## Newton and W/D iterations in coupled-cluster theory

In a two-state model, a reference determinant couples with strength $K$ to one excited determinant lying a gap $G$ above it. The coupled-cluster amplitude $t$ solves $R=K+Gt-Kt^2=0$, and the lower root gives the ground state. Newton's method divides the residual $R$ by its slope $J=dR/dt$. The undamped $W/D$ update needs no slope: $t_{\rm new}=(K/G)(t^2-1)$.

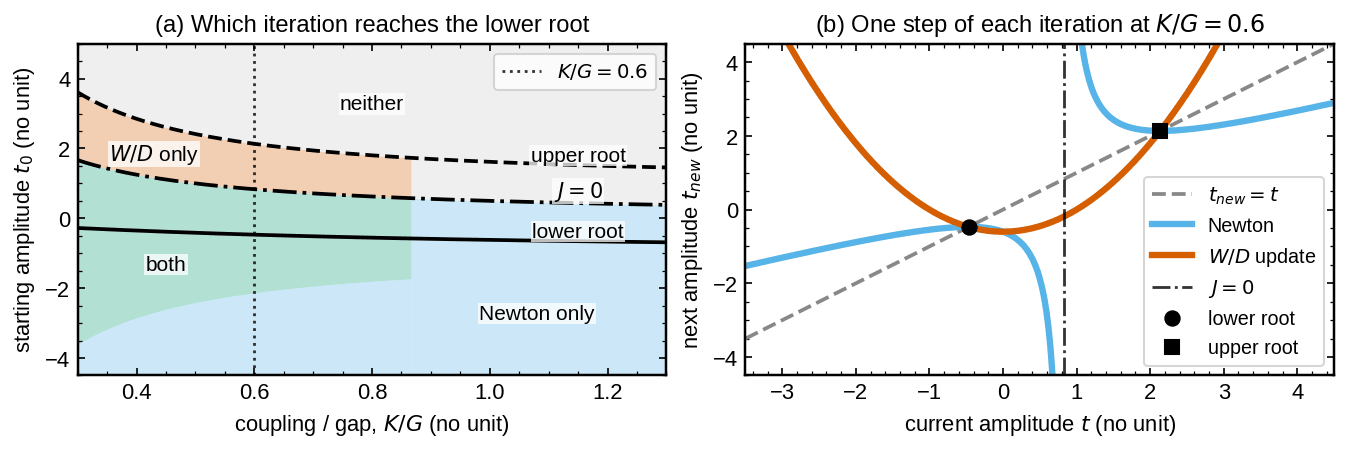

**The $W/D$ update** is the better choice in the orange region of panel (a). Starting from $t=1.5$ in panel (b), the orange curve leads to 0.75 and then to about $-0.26$, approaching the circle. Newton's blue branch on that side of $J=0$ leads to the square, the excited state.

**Newton's method** is the better choice for strongly negative starts. From $t=-3$ it moves to about $-1.3$, whereas the $W/D$ update jumps to 4.8 and diverges.

Newton also wins at strong coupling. Near a root, the $W/D$ update multiplies a small error by its slope, $2(K/G)t$. Read $K/G$ at the vertical edge where the green region ends, and $t$ from the solid line there: the product is about $-1$. Beyond this edge errors grow with alternating sign, while Newton's curve remains flat at the root.